Lucky-electron ionisation coefficient: a two-bin model for a silicon avalanche photodiode

Premises and conventions

I follow one electron in a uniform field of magnitude F. The elementary charge q is positive, and x runs along the force on the electron, opposite to the field. Kinetic energy is counted from the conduction-band edge. The coefficient α is the long-run number of ionisations by this electron per unit displacement along x; the carriers it creates are not followed.

My rules are these.
(a) The electron starts with zero kinetic energy and moves along x, so after a free displacement s its kinetic energy is qFs.
(b) Phonon collisions form a Poisson process in displacement, with a mean free path λ that does not depend on energy. The chance of no collision over s is exp(−s/λ), whatever happened before.
(c) Each phonon collision takes all the kinetic energy, and the electron starts cold again.
(d) On reaching the threshold Ei the electron ionises at once, gives up Ei, and starts cold again.

Two quantities set the problem: the free run to threshold, d = Ei/(qF), and its ratio to the mean free path, u = d/λ = Ei/(qFλ).

The smallest ladder

I cut the energy range from 0 to Ei into two equal bins. Two is the smallest number of bins for which a collision can change the bin.

Bin 0 holds energies below Ei/2, and bin 1 holds those from Ei/2 up to Ei. Each bin takes a free run d/2 to cross. Every visit begins at the lower edge of its bin, and the electron crosses with probability

p = exp(−d/(2λ)) = exp(−u/2).

Otherwise it collides and returns to the bottom of bin 0. A visit ends at the collision or at the upper edge, whichever comes first, so its mean length is

ℓ = ∫₀^{d/2} s exp(−s/λ) ds/λ + (d/2) p = λ(1 − p).

This length is the same for both bins.

Let L₀ and L₁ be the mean displacements to the next ionisation from the bottoms of bins 0 and 1. Splitting each according to how the first visit ends gives

L₀ = ℓ + p L₁ + (1 − p) L₀
L₁ = ℓ + (1 − p) L₀.

The determinant of this linear system is p², which is the probability of crossing both bins without a collision. The solution is

L₀ = ℓ(1 + p)/p² = λ(1 − p²)/p²
L₁ = ℓ/p² = λ(1 − p)/p².

After each ionisation the electron is cold again, so the distances between ionisations are independent and have the same distribution, with finite mean L₀. The renewal theorem then gives α = 1/L₀. With p² = exp(−u),

α = 1/{λ [exp(Ei/(qFλ)) − 1]}.

Comparison with the general statement

I now drop the bins and count whole flights. A flight from rest reaches threshold with probability P = exp(−u). The mean number of failed flights before a success is (1 − P)/P. Adding their lengths to the successful run d gives

L = d + (1/P) ∫₀^d s exp(−s/λ) ds/λ
  = d + (1/P)[λ − (λ + d)P]
  = λ(1/P − 1).

This equals L₀, so the two-bin model reproduces the continuous one without a discretisation error.

The same holds for n equal bins. Now p = exp(−u/n), ℓ = λ(1 − p), and the mean displacement from the bottom of bin k obeys L_k = ℓ + p L_{k+1} + (1 − p)L₀, with L_n = 0. Iterating from k = 0 gives

L₀ = ℓ(1 + p + … + pⁿ⁻¹) + (1 − pⁿ)L₀,

hence L₀ = λ(1 − pⁿ)/pⁿ. Since pⁿ = exp(−u), the number of bins drops out.

For qFλ ≪ Ei, u is large and the 1 beside the exponential can be dropped:

α ≃ (1/λ) exp[−Ei/(qFλ)].

This is the lucky-electron coefficient. Its prefactor is the number of flights per unit length, 1/λ, and its exponential is the chance that a flight succeeds. The limit form lies below the full α by the fraction exp(−u) of the full value.

In the opposite limit, λ → ∞ at fixed F, the full expression tends to 1/d = qF/Ei. Because exp(u) − 1 > u for u > 0, this ballistic value is an upper bound at any finite λ. It also follows from energy: the field supplies qF per unit length, and each ionisation takes Ei.

Numbers at the working field

I take F = 3 × 10⁵ V/cm. For silicon I use the compiled gap of 1.12 eV at 300 K (Wing 2021). The threshold is an assumed 1.5 times this gap, and the mean free path is an assumed 8 nm. The coefficients below therefore belong to the model.

Threshold: Ei = 1.68 eV
Free run to threshold: d = 56 nm
Ratio: u = 7
Chance to cross one bin: p = 0.0302
Chance to reach threshold in one flight: p² = 9.12 × 10⁻⁴
Mean visit length: ℓ = 7.76 nm
Mean displacement from rest: L₀ = 8.77 µm
Mean displacement from Ei/2: L₁ = 8.51 µm
Full coefficient: α = 1140.9 cm⁻¹
Limit form: α = 1139.9 cm⁻¹

The limit form is low by 0.0912 % of the full value.

The plot below shows both forms of α against the mean free path λ, with F = 3 × 10⁵ V/cm and Ei = 1.68 eV held fixed. The two curves nearly coincide at the working λ of 8 nm and separate as λ approaches d = 56 nm. Beyond that the full α levels off towards the ballistic bound qF/Ei, while the limit form turns over and falls.

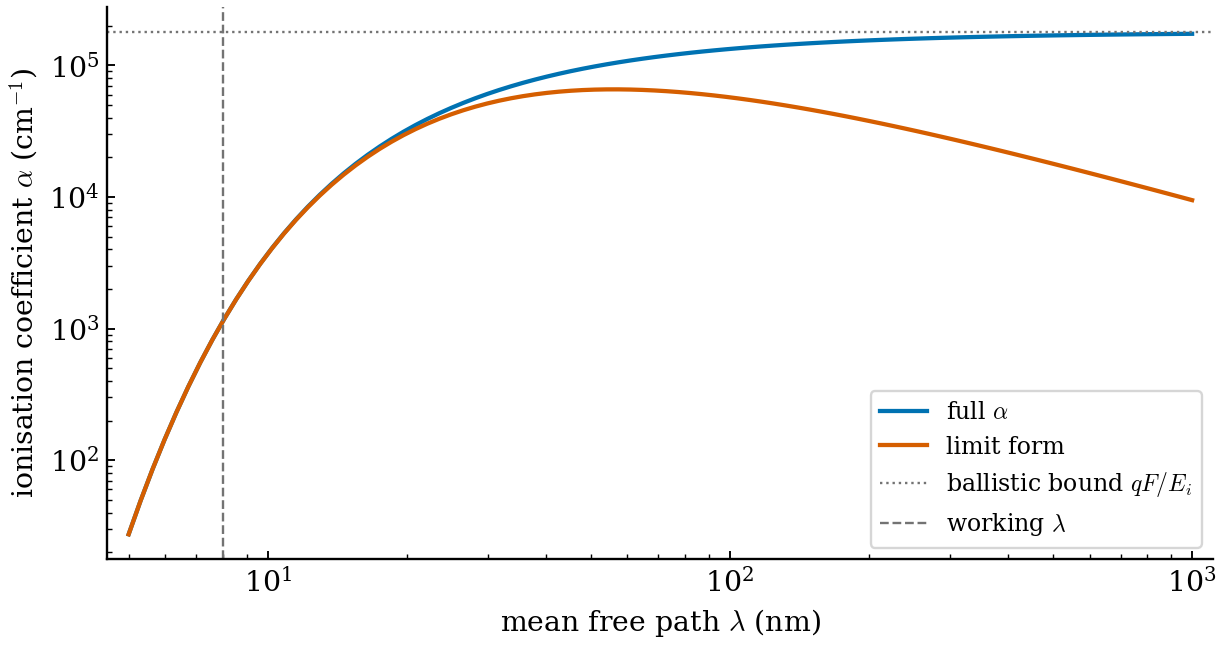

The two mean displacements show what a head start is worth. Starting at half the threshold energy shortens the mean displacement by the fraction (L₀ − L₁)/L₀ = p/(1 + p), here 2.93 %. The saving is this small because an electron in bin 1 still fails with probability 1 − p, and a failure sends it back to the bottom.

The field does work qF per unit length, of which ionisation takes αEi. Its share is

αEi/(qF) = u/[exp(u) − 1],

or 0.639 % here. By rules (c) and (d) the remainder goes to phonons.

Field dependence

I keep Ei and λ fixed and change the field.

F (V/cm) | u | full α (cm⁻¹) | limit α (cm⁻¹) | shortfall of limit (%)
2 × 10⁵ | 10.5 | 34.422 | 34.421 | 0.00275
3 × 10⁵ | 7 | 1140.9 | 1139.9 | 0.0912
4 × 10⁵ | 5.25 | 6594.0 | 6559.4 | 0.525

The shortfall grows with field because u falls as 1/F.

For a small change of field I differentiate ln α, using du/dF = −u/F:

d ln α/d ln F = u/[1 − exp(−u)].

At the working field this slope is 7.01. To first order, a 1 % rise in field therefore raises the model's α by 7.01 %. In the limit of large u the slope becomes u itself, as the limit form requires with its field-independent prefactor 1/λ.